\section{Kinematic factor and depth scale in a two-level stopping model}

A proton of mass $M_1$ and kinetic energy $E_0$ enters a uniform ZrO$_2$ film on silicon, scatters once from an atom of mass $M_2>M_1$ at depth $x$, and leaves through the surface. Its exit energy carries two pieces of information: the mass of the atom, through the kinematic factor $K$, and the depth, through the energy lost on the two legs of the path. The model used here has one two-body collision, two straight legs and two values of the stopping power.

\subsection*{Premises and conventions}

The motion is non-relativistic. The struck atom is free and at rest, and the collision is elastic. Between entry, collision and exit the proton moves on straight lines and loses energy continuously, $dE/ds=-S(E)$, where $s$ is path length and $S>0$ is the stopping power. Depth $x$ is measured along the surface normal. The angle $\theta_1$ lies between the incoming direction and the inward normal, and $\theta_2$ between the outgoing direction and the outward normal; both are smaller than $\pi/2$. The legs therefore have lengths $x/\cos\theta_1$ and $x/\cos\theta_2$.

The laboratory scattering angle $\theta$ is the angle between the incoming and outgoing velocities. Both directions lie in one plane with the normal, and their components along the surface point the same way, so that
\begin{equation}
\theta=\pi-\theta_1-\theta_2 .
\end{equation}

\subsection*{The collision}

Let $r$ be the ratio of the proton speeds after and before the collision. Momentum conservation fixes the recoil momentum, and energy conservation then gives
\begin{equation}
1-r^2=\frac{M_1}{M_2}\left(1+r^2-2r\cos\theta\right).
\end{equation}
Multiplication by $M_2$ and collection of powers of $r$ yield
\begin{equation}
(M_1+M_2)\,r^2-2M_1 r\cos\theta-(M_2-M_1)=0 .
\end{equation}
For $M_2>M_1$ the product of the two roots is negative, so one root is positive. Its square is the ratio of the energies after and before the collision:
\begin{equation}
K=\left[\frac{\sqrt{M_2^2-M_1^2\sin^2\theta}+M_1\cos\theta}{M_1+M_2}\right]^2 .
\end{equation}
The factor $K$ does not depend on the energy at which the collision takes place. A proton that arrives at the atom with energy $E_1$ leaves it with $KE_1$.

\subsection*{Two levels of stopping}

Let the stopping power take two values,
\begin{equation}
S(E)=\begin{cases} S_a, & E>E_*,\\ S_b, & E\le E_*,\end{cases}
\qquad KE_0<E_*<E_0 .
\end{equation}
The inbound leg starts on the upper level and stays there as long as
\begin{equation}
x\le x_*=\frac{(E_0-E_*)\cos\theta_1}{S_a}.
\end{equation}
In this range the energy just before the collision is $E_1=E_0-S_a x/\cos\theta_1$. After the collision the energy is $KE_1\le KE_0<E_*$, so the whole outbound leg lies on the lower level. The exit energy is
\begin{equation}
E_{\mathrm{out}}=K\left(E_0-\frac{S_a x}{\cos\theta_1}\right)-\frac{S_b x}{\cos\theta_2}.
\end{equation}
With $\Delta E=KE_0-E_{\mathrm{out}}$, the energy deficit relative to scattering at the surface, this becomes
\begin{equation}
\Delta E=[S]\,x,\qquad
[S]=\frac{K S(E_0)}{\cos\theta_1}+\frac{S(KE_0)}{\cos\theta_2},
\end{equation}
because $S(E_0)=S_a$ and $S(KE_0)=S_b$. The inbound loss is multiplied by $K$ since it occurs before the collision; the outbound loss is not.

For $x>x_*$ the last part of the inbound leg, of length $(x-x_*)/\cos\theta_1$, has stopping power $S_b$ in place of $S_a$. As long as the proton still reaches the surface with positive energy,
\begin{equation}
\Delta E=[S]\,x-\frac{K(S_a-S_b)(x-x_*)}{\cos\theta_1}.
\end{equation}
The linear depth scale thus holds without remainder up to $x_*$, and its slope changes there.

\subsection*{Numbers for a ZrO$_2$ gate stack}

Take $E_0=$ 100 keV, $\theta_1=$ 20$^\circ$ and $\theta_2=$ 40$^\circ$, which give $\theta=$ 120$^\circ$. The target masses are 15.995 amu for oxygen, 27.977 amu for silicon and 89.905 amu for zirconium. The film is 3 nm thick. Its stopping powers are assumed to be $S_a=$ 200 eV/nm and $S_b=$ 190 eV/nm, with the step at an assumed energy $E_*=$ 98 keV. The depth scales and exit energies below are therefore those of the model film.

The limit of the linear range is $x_*=$ 9.40 nm, which exceeds the film thickness. For all three elements $KE_0$ lies below $E_*$, so the same formula applies to each. The last column refers to an atom at the lower interface, at depth $t$; for silicon this is the top of the substrate.

\begin{center}
\begin{tabular}{lcccc}
\hline
Atom & $K$ & $KE_0$ (keV) & $[S]$ (eV/nm) & $E_{\mathrm{out}}(t)$ (keV)\\
\hline
O & 0.8276 & 82.76 & 424.2 & 81.49\\
Si & 0.8976 & 89.76 & 439.1 & 88.44\\
Zr & 0.9669 & 96.69 & 453.8 & 95.33\\
\hline
\end{tabular}
\end{center}

The zirconium signal extends from $KE_0$ down to $E_{\mathrm{out}}(t)$, a width of 1361.5 eV. Division of this width by $[S]$ for zirconium returns the thickness. The outbound term is the same in all three rows, so the depth scales differ through $K S_a/\cos\theta_1$ alone.

\subsection*{Comparison with a general stopping power}

Now let $S(E)$ be positive and twice continuously differentiable near $E_0$ and $KE_0$. Write $S_0=S(E_0)$, $S_K=S(KE_0)$, and $S_0'$, $S_K'$ for the derivatives with respect to energy at these two points. Since $d^2E/ds^2=S\,S'$, the inbound leg gives
\begin{equation}
E_1=E_0-\frac{S_0x}{\cos\theta_1}+\frac{S_0S_0'x^2}{2\cos^2\theta_1}+O(x^3).
\end{equation}
The outbound leg starts at $KE_1$, where
\begin{equation}
S(KE_1)=S_K-\frac{K S_0S_K'x}{\cos\theta_1}+O(x^2).
\end{equation}
Expansion of the outbound leg to second order and insertion of these two results give
\begin{equation}
\Delta E=[S]\,x-Cx^2+O(x^3),
\end{equation}
\begin{equation}
C=\frac{K S_0S_0'}{2\cos^2\theta_1}+\frac{K S_0S_K'}{\cos\theta_1\cos\theta_2}+\frac{S_KS_K'}{2\cos^2\theta_2}.
\end{equation}
The surface approximation $\Delta E=[S]\,x$ is the first-order term. In the two-level model $S'$ vanishes along both legs for $x<x_*$, and the first-order term is the whole answer.

A straight line through the same two values shows the difference. Let
\begin{equation}
S(E)=S_b+\beta\,(E-KE_0),\qquad \beta=\frac{S_a-S_b}{(1-K)E_0}.
\end{equation}
This law has the same $S(E_0)$ and $S(KE_0)$, hence the same $[S]$. Along each leg $dS/ds=-\beta S$, so $S$ decays exponentially with path length. With $u_i=1-e^{-\beta x/\cos\theta_i}$ the two legs integrate to
\begin{equation}
\Delta E=\frac{K S_a u_1}{\beta}+\frac{(S_b-K S_a u_1)\,u_2}{\beta}.
\end{equation}

For zirconium at the lower interface this gives $\Delta E=$ 1346.9 eV, against 1361.5 eV in the two-level model. The difference is 14.60 eV, and the quadratic term $Ct^2$ accounts for 14.70 eV. If the width from the linear law is divided by $[S]$, the thickness comes out as 2.968 nm instead of 3 nm. The value is too small because $\beta>0$ here: the proton meets a lower stopping power as it slows, while $[S]$ keeps the two surface values.

The curve for the two-level model stays at zero up to $x_*=$ 9.40 nm and then rises linearly, while the curve for the straight-line $S(E)$ leaves zero from the surface on. Plotted is $[S]\,x-\Delta E$, the amount by which the surface approximation overestimates the energy deficit, for zirconium at depth $x$ in a film taken thick enough to contain it. Held fixed are $E_0=$ 100 keV, $\theta_1=$ 20$^\circ$, $\theta_2=$ 40$^\circ$, $S_a=$ 200 eV/nm and $S_b=$ 190 eV/nm, with the step of the two-level model at $E_*=$ 98 keV.

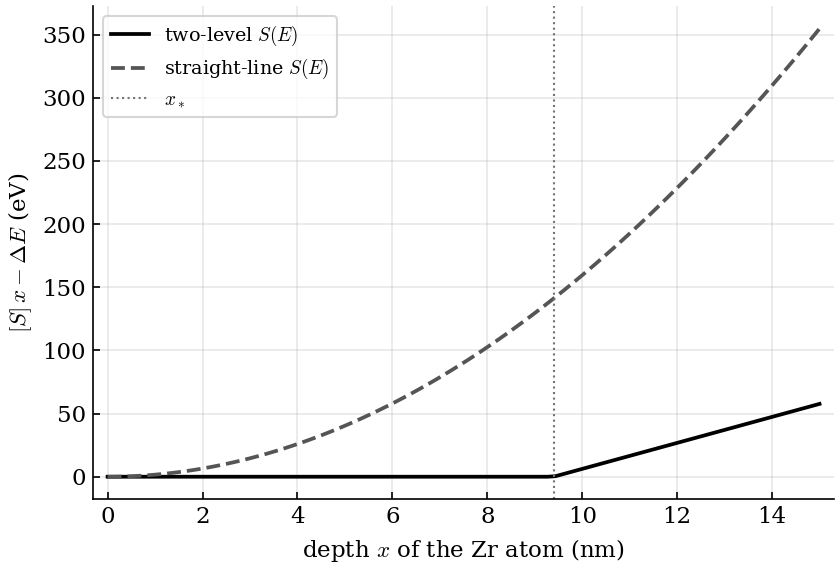

